# Oxygen-pressure law and surface enrichment of oxygen vacancies

## Statement

A reducible oxide exchanges oxygen with O₂ gas of partial pressure $p$ at temperature $T$. One kind of vacancy, of charge $+qe$ with $q=0,1,2$, forms by

$$\mathrm{O_O}\;\rightleftharpoons\;\mathrm{V}^{q+}+q\,e^-+\tfrac12\,\mathrm{O_2(gas)} .$$

**Conventions.**

- $[\mathrm V]$ and $n$ are the numbers of vacancies and conduction electrons per volume, and $N_O$ is the number of oxygen sites per volume.
- $e$ is the positive elementary charge, $k$ is Boltzmann's constant and $p^\circ$ is the standard pressure.
- $G_q=E_q-TS_q$ is the free energy of moving one oxygen atom from a given site into O₂ gas at $p^\circ$, with the $q$ electrons placed at the conduction band edge. It leaves out the entropy of distributing vacancies over sites and the thermal motion of electrons in the band. $E_q$ and $S_q$ are taken as independent of $T$.
- $N_c=2(2\pi m^*kT/h^2)^{3/2}$ is the effective density of states for a parabolic band of mass $m^*$.

**Mass action.** For $[\mathrm V]\ll N_O$ and $n\ll N_c$,

$$[\mathrm V]\,n^q\left(\frac{p}{p^\circ}\right)^{1/2}=K_q,\qquad K_q=N_O N_c^{\,q}\,e^{S_q/k}\,e^{-E_q/kT}. \tag{1}$$

**Pressure law.** If the vacancies supply all the electrons, so that $n=q[\mathrm V]$, then

$$[\mathrm V]=\left(\frac{K_q}{q^q}\right)^{1/(q+1)}\left(\frac{p}{p^\circ}\right)^{-1/[2(q+1)]}, \tag{2}$$

with $q^q=1$ for $q=0$.

**Enrichment.** Let a surface layer (s) and the bulk (b) each be neutral, with equal $N_O$, $N_c$ and $S_q$ but different formation energies. Under the condition of (2),

$$\frac{[\mathrm V]_s}{[\mathrm V]_b}=\exp\!\left[\frac{E_{q,b}-E_{q,s}}{(q+1)kT}\right]. \tag{3}$$

| Case | Pressure factor | Boltzmann factor | Enrichment, $\Delta E=E_{q,b}-E_{q,s}$ |
|---|---|---|---|
| $q=2$, $n=2[\mathrm V]$ | $p^{-1/6}$ | $e^{-E_2/3kT}$ | $e^{\Delta E/3kT}$ |
| $q=1$, $n=[\mathrm V]$ | $p^{-1/4}$ | $e^{-E_1/2kT}$ | $e^{\Delta E/2kT}$ |
| $q=0$, electrons bound to the vacancy | $p^{-1/2}$ | $e^{-E_0/kT}$ | $e^{\Delta E/kT}$ |
| fixed $n$, equal in layer and bulk | $p^{-1/2}$ | $e^{-E_q/kT}$ | $e^{\Delta E/kT}$ |

**Temperature dependence.** In (2), $N_c^{\,q}\propto T^{3q/2}$ multiplies the Boltzmann factor. The apparent activation energy at fixed $p$ is therefore

$$-\frac{\partial\ln[\mathrm V]}{\partial(1/kT)}=\frac{E_q+\tfrac32\,q\,kT}{q+1},$$

which is $E_2/3+kT$ for doubly ionised vacancies.

**Added donors.** If fixed ionised donors of density $D$ contribute electrons, neutrality reads $n=q[\mathrm V]+D$. The local pressure exponent for $q\ge1$ is

$$\frac{\partial\ln[\mathrm V]}{\partial\ln p}=-\frac12\,\frac{q[\mathrm V]+D}{(q^2+q)[\mathrm V]+D}. \tag{4}$$

For $q=2$ it runs from $-1/6$ at $D=0$ to $-1/2$ for $D\gg[\mathrm V]$. The second limit is the case of fixed electron density.

The pressure exponent falls smoothly from $-1/6$ for $q=2$, and from $-1/4$ for $q=1$, to the common limit $-1/2$ as the number of donors per vacancy grows. The curves show (4) against $D/[\mathrm V]$, each at fixed $q$. At $D=2[\mathrm V]$ doubly ionised vacancies have the exponent $-1/4$, the same as singly ionised ones without donors.

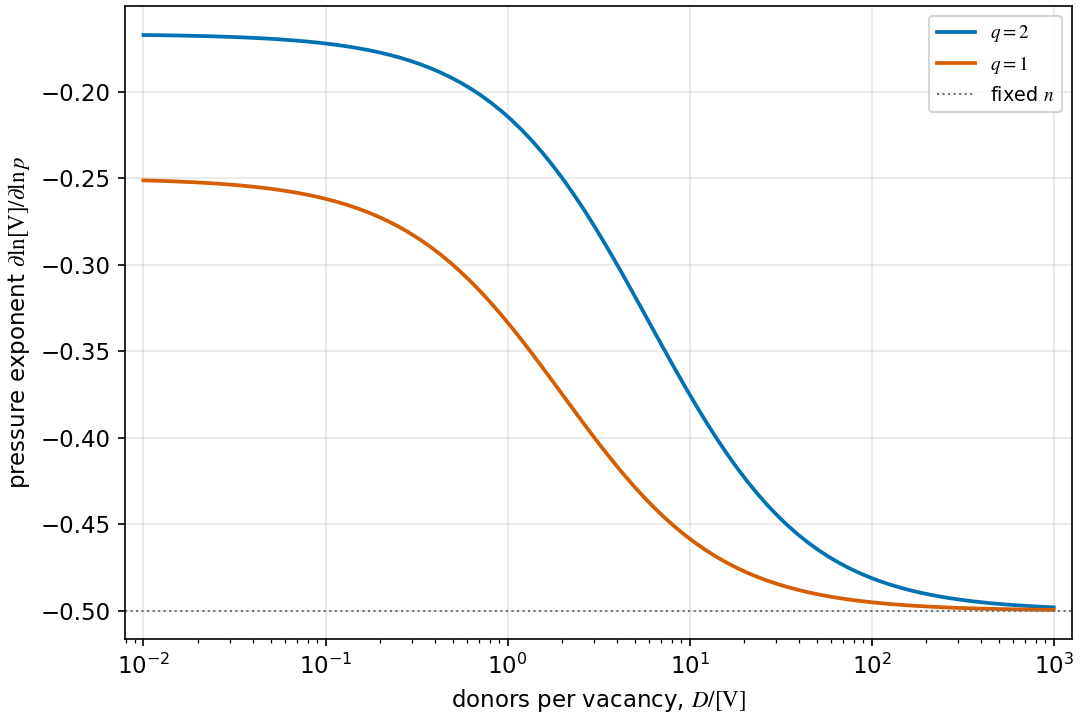

## First derivation: balance of chemical potentials

Consider a uniform region at electrostatic potential $\phi$.

*Vacancies.* Placing $v$ vacancies on $N$ sites in $\binom Nv$ ways contributes $-kT\ln\binom Nv$ to the free energy. By Stirling's formula its derivative with respect to $v$ is $kT\ln[v/(N-v)]$, which becomes $kT\ln([\mathrm V]/N_O)$ in the dilute limit. The charge adds $qe\phi$.

*Electrons.* For $n\ll N_c$, Boltzmann statistics gives each electron the chemical potential $kT\ln(n/N_c)$ relative to the band edge. The charge adds $-e\phi$.

*Gas.* Half a molecule of ideal O₂ contributes $\tfrac12kT\ln(p/p^\circ)$ relative to the standard state already contained in $G_q$.

In equilibrium the reaction changes the total free energy by zero:

$$G_q+kT\ln\frac{[\mathrm V]}{N_O}+q\,kT\ln\frac{n}{N_c}+\frac{kT}{2}\ln\frac{p}{p^\circ}+qe\phi-qe\phi=0 .$$

The potential cancels. Division by $kT$ and exponentiation give (1).

Insert $n=q[\mathrm V]$:

$$q^q[\mathrm V]^{q+1}(p/p^\circ)^{1/2}=K_q .$$

The $(q+1)$-th root is (2). For $q=0$ there is no electron factor, and (1) is already the solution. At fixed $n$, (1) gives $[\mathrm V]=K_q n^{-q}(p/p^\circ)^{-1/2}$.

With donors, take the logarithm of (1) and differentiate at fixed $T$:

$$\left(1+\frac{q^2[\mathrm V]}{q[\mathrm V]+D}\right)d\ln[\mathrm V]=-\tfrac12\,d\ln p ,$$

which rearranges to (4).

For the enrichment, apply (2) to the layer and to the bulk at the same $T$ and $p$. The pressure and the common prefactors cancel in the ratio, which leaves

$$(K_{q,s}/K_{q,b})^{1/(q+1)}=e^{\Delta E/(q+1)kT}.$$

This is (3). At equal fixed $n$ the ratio is $K_{q,s}/K_{q,b}=e^{\Delta E/kT}$.

**Potential step.** Let layer and bulk also exchange electrons, with band edges that differ by $-e(\phi_s-\phi_b)$. Equality of the electrochemical potentials gives $n_s/n_b=e^{e(\phi_s-\phi_b)/kT}$. For $q\ge1$ and $D=0$, $n$ is proportional to $[\mathrm V]$, so

$$\phi_s-\phi_b=\frac{\Delta E}{(q+1)e}. \tag{5}$$

Relative to the bulk, this step raises the energy of a charged vacancy in the layer by $q\Delta E/(q+1)$. Of the difference $\Delta E$ in formation energy there remains $\Delta E/(q+1)$, in agreement with the exponent of (3).

## Second derivation: counting states of a neutral region

This route uses neither mass action nor an electron chemical potential. Take a region of volume $\Omega$ with $N=N_O\Omega$ oxygen sites and $B=D\Omega$ donor electrons. It exchanges oxygen with the gas and stays neutral, so $v$ vacancies come with exactly $qv+B$ electrons.

One electron has the partition function

$$M=\Omega\int_0^\infty\frac{8\pi P^2}{h^3}\,e^{-P^2/2m^*kT}\,dP=N_c\Omega ,$$

where $P$ is the momentum and the spin factor 2 is included. Indistinguishable electrons in the dilute limit contribute $M^{qv+B}/(qv+B)!$. Each oxygen atom moved to the gas contributes $y=e^{-G_q/kT}(p/p^\circ)^{-1/2}$. A uniform potential contributes nothing, because the total charge is zero. The weight of $v$ vacancies is

$$W(v)=\binom Nv\frac{M^{qv+B}}{(qv+B)!}\,y^v .$$

**Position of the maximum.** For $1\ll v\ll N$ the ratio of successive weights is

$$\frac{W(v+1)}{W(v)}\simeq\frac{yNM^q}{v\,(qv+B)^q}.$$

It falls as $v$ grows, so $W$ has a single maximum $v^*$, where the ratio equals 1:

$$v^*(qv^*+B)^q=yNM^q .$$

Division by $\Omega^{q+1}$ gives $[\mathrm V](q[\mathrm V]+D)^q=N_ON_c^{\,q}y$. With $D=0$ this is (2), including its prefactor and temperature dependence. With $D\gg q[\mathrm V]$ it gives $[\mathrm V]\propto y\propto p^{-1/2}$.

**Exponent from fluctuations.** Near the maximum the logarithm of the ratio is $-\kappa(v-v^*)$, with

$$\kappa=\frac1{v^*}+\frac{q^2}{qv^*+B}.$$

Hence $W$ is a Gaussian of variance $1/\kappa$. Its relative width falls as $\Omega^{-1/2}$ at fixed densities, so the mean $\langle v\rangle$ approaches $v^*$ in a large region. Differentiating $\langle v\rangle=\sum vW/\sum W$ gives the identity $\partial\langle v\rangle/\partial\ln y=\mathrm{Var}(v)$. Since $\ln y$ contains $-\tfrac12\ln p$,

$$\frac{\partial\ln\langle v\rangle}{\partial\ln p}=-\frac{\mathrm{Var}(v)}{2\langle v\rangle}=-\frac1{2\kappa v^*},$$

which is (4) for $q\ge1$. For $D=0$ the variance is $\langle v\rangle/(q+1)$. Doubly ionised vacancies thus have a number variance of one third of the mean, and the exponent is $-1/6$. For $q=0$, $\kappa=1/v^*$ and the exponent is $-1/2$.

**Enrichment.** Layer and bulk are separately neutral, so their weights multiply and each has its own maximum. They differ through $y_s/y_b=e^{\Delta E/kT}$. For $D=0$ the density scales as $y^{1/(q+1)}$, which gives (3). With equal donor densities $D\gg q[\mathrm V]$ in both regions it scales as $y$, which gives the last row of the table.

**Direct summation.** Take $q=2$ with assumed counts $N=$ 10⁷, $M=$ 10⁴ and $y$ set so that $v^*=$ 200. In the sums, $N!/(N-v)!=N^v\prod_{j<v}(1-j/N)$ is taken as $N^v e^{-v(v-1)/2N}$, which keeps the first order of each $\ln(1-j/N)$. For $B=0$ the sum over $W$ has mean 199.8 and variance 66.67, against the predicted variance 66.67. For an assumed $B=$ 300 and the same $v^*$, the variance is 93.33, against $1/\kappa=$ 93.33.

## Model layer at SnO₂(110)

Consider doubly ionised vacancies at 700 K and an oxygen pressure of 20000 Pa, with $p^\circ=$ 100000 Pa and $D=0$. The compiled room-temperature lattice constants $a=$ 4.73735 Å and $c=$ 3.1864 Å (Hiroi 2015) are used unchanged. The rutile cell of volume $a^2c$ holds four oxygen atoms, so $N_O=$ 5.59 × 10²² cm⁻³.

The remaining parameters are assumed: $m^*=$ 0.3 electron masses, $S_2=$ 4 $k$, $E_{2,b}=$ 2.0 eV, and $E_{2,s}=$ 1.4 eV throughout a near-surface layer 50 nm thick. The densities below are results of this model.

| Quantity | Value |
|---|---|
| $[\mathrm V]_b$ | 1.14 × 10¹⁶ cm⁻³ |
| $[\mathrm V]_s$ | 3.13 × 10¹⁷ cm⁻³ |
| enrichment $[\mathrm V]_s/[\mathrm V]_b$ | 27.5 |
| potential step $\phi_s-\phi_b$ | 0.200 V |
| apparent activation energy in the bulk | 0.727 eV |

Lowering the pressure to 200 Pa multiplies both vacancy densities by 2.15. At this lower pressure the layer has $n/N_c=$ 0.0918 and $[\mathrm V]/N_O=$ 1.21 × 10⁻⁵.

The (110) surface cell has sides $\sqrt2\,a$ and $c$. At the higher pressure, a uniform density through the layer corresponds to 0.00334 vacancies per surface cell.

**Neutrality of the layer.** Let $u=e\,\delta\phi/kT$ measure a deviation from the potential of the neutral layer. Electrons then have density $2[\mathrm V]_se^{u}$ and vacancies $[\mathrm V]_se^{-2u}$. With permittivity $\varepsilon$ along the surface normal $x$, Poisson's equation reads

$$\frac{d^2u}{dx^2}=\frac{2e^2[\mathrm V]_s}{\varepsilon kT}\left(e^{u}-e^{-2u}\right)\simeq\frac{u}{L^2},\qquad L=\sqrt{\frac{\varepsilon kT}{6e^2[\mathrm V]_s}} .$$

Small deviations decay over $L$. An assumed relative permittivity of 10 gives $L=$ 4.21 nm at the higher pressure, less than a tenth of the layer thickness. Equation (3) thus applies to the interior of the layer, away from the transition zones at its two boundaries.

## What each route assumes

**Both routes** assume equilibrium with the gas, ideal O₂, non-interacting dilute vacancies of one charge state, non-degenerate electrons in a parabolic band, and neutrality of each region. Equation (3) further requires equal $N_O$, $N_c$ and $S_q$ in layer and bulk.

**The chemical-potential route** assumes that vacancies and electrons have well-defined local chemical potentials. Exchange of electrons between layer and bulk enters for the potential step (5), but not for the enrichment (3).

**The counting route** assumes a region with a fixed net charge of zero and independent placement of vacancies and electrons. It needs a large mean number of vacancies, so that the mean coincides with the maximum of $W$. It obtains the pressure exponent from the number fluctuations, without solving for the density.